\section*{Pople correction for separated electron pairs}

\textbf{Student:} A CID calculation on five separated H$_2$ molecules gives me a correlation energy and a reference coefficient $c_0$. How can those two numbers tell me what the calculation left out?

\textbf{Lecturer:} They can if the system consists of identical, non-interacting pairs. We take $N$ molecules and correlate $n=2N$ electrons. The premises are these.

\begin{enumerate}
\item The Hamiltonian is a sum $H=\sum_A H_A$. Each $H_A$ contains creation and annihilation operators of molecule $A$ alone and conserves the electron number and the inversion parity of that molecule.
\item Each molecule has two orthonormal spatial orbitals, the even $\sigma_g$ and the odd $\sigma_u$. The orbitals of different molecules are orthogonal.
\item The reference determinant $\Phi_0$ has $\sigma_g^2$ on every molecule. Energies are measured from $\langle\Phi_0|H|\Phi_0\rangle$, so an energy below the reference is negative.
\item On one molecule, $\sigma_u^2$ lies $2\Delta$ above $\sigma_g^2$, with $\Delta>0$. The two configurations are coupled by a real matrix element $K\neq0$.
\end{enumerate}

``Exact'' will mean the lowest energy in the full space of states with two electrons and even parity on every molecule, built from these orbitals. $E_{\mathrm{corr}}$ will mean the CID correlation energy, and $c_0>0$ the coefficient of $\Phi_0$ in the normalised CID vector.

\textbf{Student:} Ten electrons allow many double excitations. Which of them do you keep?

\textbf{Lecturer:} All of them at first, and then the conservation laws sort them. Since $H$ conserves electron number and parity on each molecule, it couples $\Phi_0$ to no determinant that differs from it in either.

Suppose a double excitation takes one electron from each of two molecules. Conservation of electron number requires that each of these molecules receives one electron back, and it arrives in $\sigma_u$. Each molecule then holds one electron in $\sigma_g$ and one in $\sigma_u$, which is odd. That excitation drops out.

If both electrons come from the same molecule $A$, number conservation sends both back to $A$, which gives $\sigma_u^2$. So $N$ determinants $\Phi_A$ remain, one for each molecule.

\textbf{Student:} Do the $\Phi_A$ couple to each other?

\textbf{Lecturer:} No. Going from $\Phi_A$ to $\Phi_B$ changes the configuration of two molecules, and each term of $H$ acts on one. The matrix elements, for $A\neq B$, are
\begin{equation}
\langle\Phi_0|H|\Phi_A\rangle=K,\qquad
\langle\Phi_A|H|\Phi_A\rangle=2\Delta,\qquad
\langle\Phi_A|H|\Phi_B\rangle=0 .
\label{elements}
\end{equation}
With the vector $c_0\Phi_0+\sum_A c_A\Phi_A$, the eigenvalue equations are
\begin{equation}
K\sum_A c_A=E\,c_0,\qquad K c_0+2\Delta\,c_A=E\,c_A .
\label{cideq}
\end{equation}

\textbf{Student:} May I divide by $E-2\Delta$ in the second equation?

\textbf{Lecturer:} For the ground state, yes. If $E=2\Delta$, the second equation gives $c_0=0$, and the energy is positive. The roots with $E\neq2\Delta$ have
\begin{equation}
c_A=\frac{K c_0}{E-2\Delta},
\label{ca}
\end{equation}
the same for every molecule. Here $c_0\neq0$, since otherwise the whole vector would vanish. Insert this in the first equation and cancel $c_0$:
\begin{equation}
E^2-2\Delta E-NK^2=0 .
\end{equation}
The lower root is negative and is therefore the CID ground state:
\begin{equation}
E_{\mathrm{corr}}=\Delta-R,\qquad R=\sqrt{\Delta^2+NK^2}.
\label{ecid}
\end{equation}

\subsection*{What the exact energy adds}

\textbf{Student:} If the molecules do not interact, why is this not $N$ times the energy of one molecule?

\textbf{Lecturer:} Let us first find the exact energy. A molecule with two electrons and even parity has the configurations $\sigma_g^2$ and $\sigma_u^2$, because $\sigma_g\sigma_u$ is odd. Its lowest energy is the case $N=1$ of Eq.~(\ref{ecid}). The $H_A$ commute and act on different molecules, so the lowest eigenvalue of their sum is the sum of their lowest eigenvalues:
\begin{equation}
E_{\mathrm{exact}}=N\left(\Delta-\sqrt{\Delta^2+K^2}\right).
\label{exact}
\end{equation}
The corresponding state is a product of one-molecule states, each a mixture of $\sigma_g^2$ and $\sigma_u^2$. Multiplied out, it contains terms with two or more molecules in $\sigma_u^2$. These are quadruple and higher excitations, which CID omits.

The energy shows the same thing. Multiplying $\Delta-R$ by $(\Delta+R)/(\Delta+R)$ gives
\begin{equation}
\frac{E_{\mathrm{corr}}}{N}=-\frac{K^2}{\Delta+\sqrt{\Delta^2+NK^2}} .
\label{permolecule}
\end{equation}
The denominator grows with $N$, so the CID correlation energy per molecule shrinks in magnitude, and it tends to zero as $N\to\infty$. The exact energy per molecule stays fixed.

\subsection*{Eliminating the parameters}

\textbf{Student:} Your formulas contain $\Delta$ and $K$. My output contains $E_{\mathrm{corr}}$ and $c_0$. Is $c_0$ enough to replace the ratio $K/\Delta$?

\textbf{Lecturer:} Yes, once $n$ is known. From Eqs.~(\ref{ca}) and (\ref{ecid}), $E-2\Delta=-(R+\Delta)$. Since $NK^2=R^2-\Delta^2$, the weight of the doubles relative to the reference is
\begin{equation}
\frac{\sum_A c_A^2}{c_0^2}=\frac{NK^2}{(R+\Delta)^2}
=\frac{R-\Delta}{R+\Delta}.
\end{equation}
Normalisation, $c_0^2+\sum_A c_A^2=1$, then gives
\begin{equation}
c_0^2=\frac{R+\Delta}{2R}=\frac12\left(1+\frac{\Delta}{R}\right).
\label{c0}
\end{equation}
Now define $\theta$ by $\cos\theta=c_0$ with $0<\theta<\pi/2$. The double-angle formula gives
\begin{equation}
\cos2\theta=2c_0^2-1=\frac{\Delta}{R},\qquad
\tan^2 2\theta=\frac{R^2-\Delta^2}{\Delta^2}=\frac{NK^2}{\Delta^2}.
\label{angle}
\end{equation}
Because $0<\Delta/R<1$, the angle lies in $0<\theta<\pi/4$ and $c_0^2>1/2$.

\textbf{Student:} So the ratio I want is $K^2/\Delta^2=\tan^2 2\theta/N$?

\textbf{Lecturer:} Right, and with $N=n/2$ it is $2\tan^2 2\theta/n$. Both energies can now be written with $\Delta$ as a common factor:
\begin{equation}
E_{\mathrm{corr}}=-\Delta\left(\sec2\theta-1\right),
\end{equation}
\begin{equation}
E_{\mathrm{exact}}
=-\frac{n\Delta}{2}\left(\sqrt{1+\frac{2\tan^2 2\theta}{n}}-1\right)
=-\frac{\Delta}{2}\left(\sqrt{n^2+2n\tan^2 2\theta}-n\right).
\end{equation}
Dividing them removes $\Delta$:
\begin{equation}
g\equiv\frac{E_{\mathrm{exact}}}{E_{\mathrm{corr}}}
=\frac{\sqrt{n^2+2n\tan^2 2\theta}-n}{2\left(\sec2\theta-1\right)} .
\label{ratio}
\end{equation}
The missing energy $\Delta E=E_{\mathrm{exact}}-E_{\mathrm{corr}}$ is the Pople correction:
\begin{equation}
\boxed{\;
\Delta E=E_{\mathrm{corr}}\left[
\frac{\sqrt{n^2+2n\tan^2 2\theta}-n}{2\left(\sec2\theta-1\right)}-1
\right],\qquad \cos\theta=c_0 .\;}
\label{pople}
\end{equation}
In this symbol $\Delta E$ is one quantity, not the product of $\Delta$ and $E$.

\subsection*{Checking the formula}

\textbf{Student:} At $\theta=0$ the fraction is zero over zero. Should I trust it at small angles?

\textbf{Lecturer:} Rewrite it first. Let $s=\sec2\theta$, so that $\tan^2 2\theta=s^2-1$. Multiply numerator and denominator of Eq.~(\ref{ratio}) by $\sqrt{n^2+2n(s^2-1)}+n$. The numerator becomes $2n(s-1)(s+1)$, and $2(s-1)$ cancels:
\begin{equation}
g=\frac{n(s+1)}{n+\sqrt{n^2+2n(s^2-1)}} .
\label{stable}
\end{equation}
At $s=1$ this equals 1, so the correction goes smoothly to zero.

\textbf{Student:} And its sign? Could the correction raise the energy?

\textbf{Lecturer:} Equation~(\ref{stable}) gives $g>1$ precisely when $ns>\sqrt{n^2+2n(s^2-1)}$. Both sides are positive, so we may square them, and the condition becomes
\begin{equation}
n(n-2)(s^2-1)>0 .
\end{equation}
For $s>1$ and $n>2$ it holds. Since $E_{\mathrm{corr}}<0$, the correction is then negative and lowers the energy. For $n=2$ the two sides are equal, $g=1$, and the correction vanishes. It has to: one molecule has no quadruple excitation in this model, and CID is already exact.

\textbf{Student:} I would have used the Davidson form, $(1-c_0^2)E_{\mathrm{corr}}$. What is wrong with that?

\textbf{Lecturer:} Test it on one molecule. There $c_0^2<1$, so your expression is nonzero although nothing is missing. The small-angle expansion shows what has to be added. Put $w=1-c_0^2=\sin^2\theta$. Then
\begin{equation}
s=\frac{1}{1-2w}=1+2w+O(w^2),\qquad s^2-1=4w+O(w^2).
\end{equation}
At fixed $n$, the square root in Eq.~(\ref{stable}) is $n+4w+O(w^2)$. Therefore
\begin{equation}
g=\frac{2n+2nw+O(w^2)}{2n+4w+O(w^2)}
=1+\left(1-\frac{2}{n}\right)w+O(w^2),
\end{equation}
and the leading form of the correction is
\begin{equation}
\Delta E\simeq\left(1-\frac{2}{n}\right)\left(1-c_0^2\right)E_{\mathrm{corr}}
\qquad(\theta\to0,\ n\ \mathrm{fixed}).
\label{small}
\end{equation}
The factor $1-2/n$ removes the false correction for a single pair.

\textbf{Student:} Then why keep the square root at all? Can I use the short form for any number of molecules?

\textbf{Lecturer:} Keep $\Delta$ and $K$ fixed and add molecules. By Eq.~(\ref{angle}), $\tan^2 2\theta$ grows in proportion to $N$, so $\theta$ does not stay small. Since $1-c_0^2<1/2$, the short form is smaller in magnitude than $|E_{\mathrm{corr}}|/2$. Equation~(\ref{permolecule}) says that $E_{\mathrm{corr}}/N$ tends to zero, and the short form per molecule tends to zero with it. The energy corrected in this way is not proportional to $N$. With Eq.~(\ref{pople}) the corrected energy is Eq.~(\ref{exact}) for every $N$, which is proportional to $N$.

\textbf{Student:} Isn't this circular? You built the formula so that it gives the exact energy.

\textbf{Lecturer:} The exact energy fixes the formula, but using the formula requires $E_{\mathrm{corr}}$, $c_0$ and $n$ alone. The proof covers identical, non-interacting pairs with two configurations each. For a system outside these premises, the same expression is an estimate that this derivation does not justify.

\subsection*{Five molecules}

\textbf{Student:} Then let us put in numbers for my five molecules.

\textbf{Lecturer:} We have $n=10$ and $N=5$. For the model I assume $\Delta=20$~eV and $K=5$~eV, so the energies below belong to this model. Equations~(\ref{ecid}) and (\ref{c0}) supply what a CID calculation would print:
\begin{equation}
E_{\mathrm{corr}}=-2.913\ \mathrm{eV},\qquad
c_0^2=0.936436.
\end{equation}
From here on, use these two results and $n$.

\textbf{Student:} The angle functions come from $\sec2\theta=1/(2c_0^2-1)$ and $\tan^2 2\theta=\sec^2 2\theta-1$:
\begin{equation}
\sec2\theta=1.14564,\qquad \tan^2 2\theta=0.3125.
\end{equation}
Equation~(\ref{ratio}) then gives $g=1.0566$, and the correction is
\begin{equation}
\Delta E=(g-1)E_{\mathrm{corr}}=-0.165\ \mathrm{eV}.
\end{equation}

\textbf{Lecturer:} Add it to the CID value and compare with five times the energy of one molecule.

\textbf{Student:} The corrected energy is $-3.078$~eV. Equation~(\ref{exact}) gives $-3.078$~eV, so they agree. What does the short form give?

\textbf{Lecturer:} Equation~(\ref{small}) gives $-0.148$~eV, which is 89.9 percent of the full correction. In this model the short form leaves part of the missing energy out, and the full Pople correction restores the energy of five independent molecules.

The plot below shows the energy per molecule, measured from the reference, against $n$ for the same $\Delta=20$~eV and $K=5$~eV; only even $n$ correspond to whole molecules. The three curves start together at one molecule. As molecules are added, the CID curve rises and the short form follows it more slowly, while the full correction stays level at the exact value.

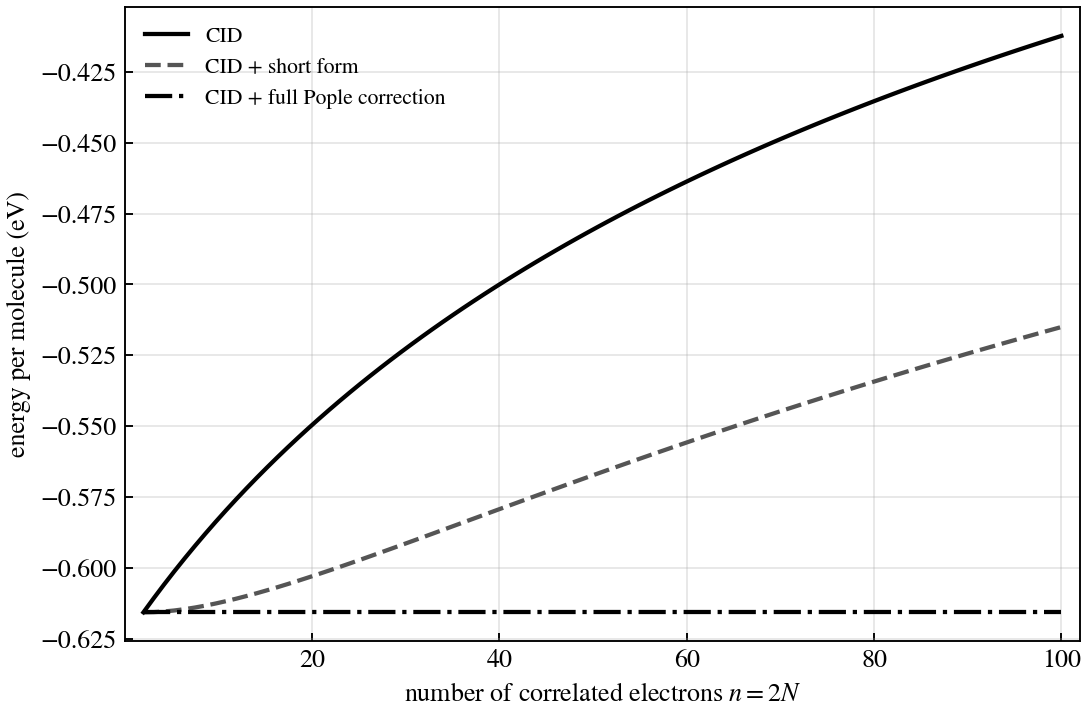

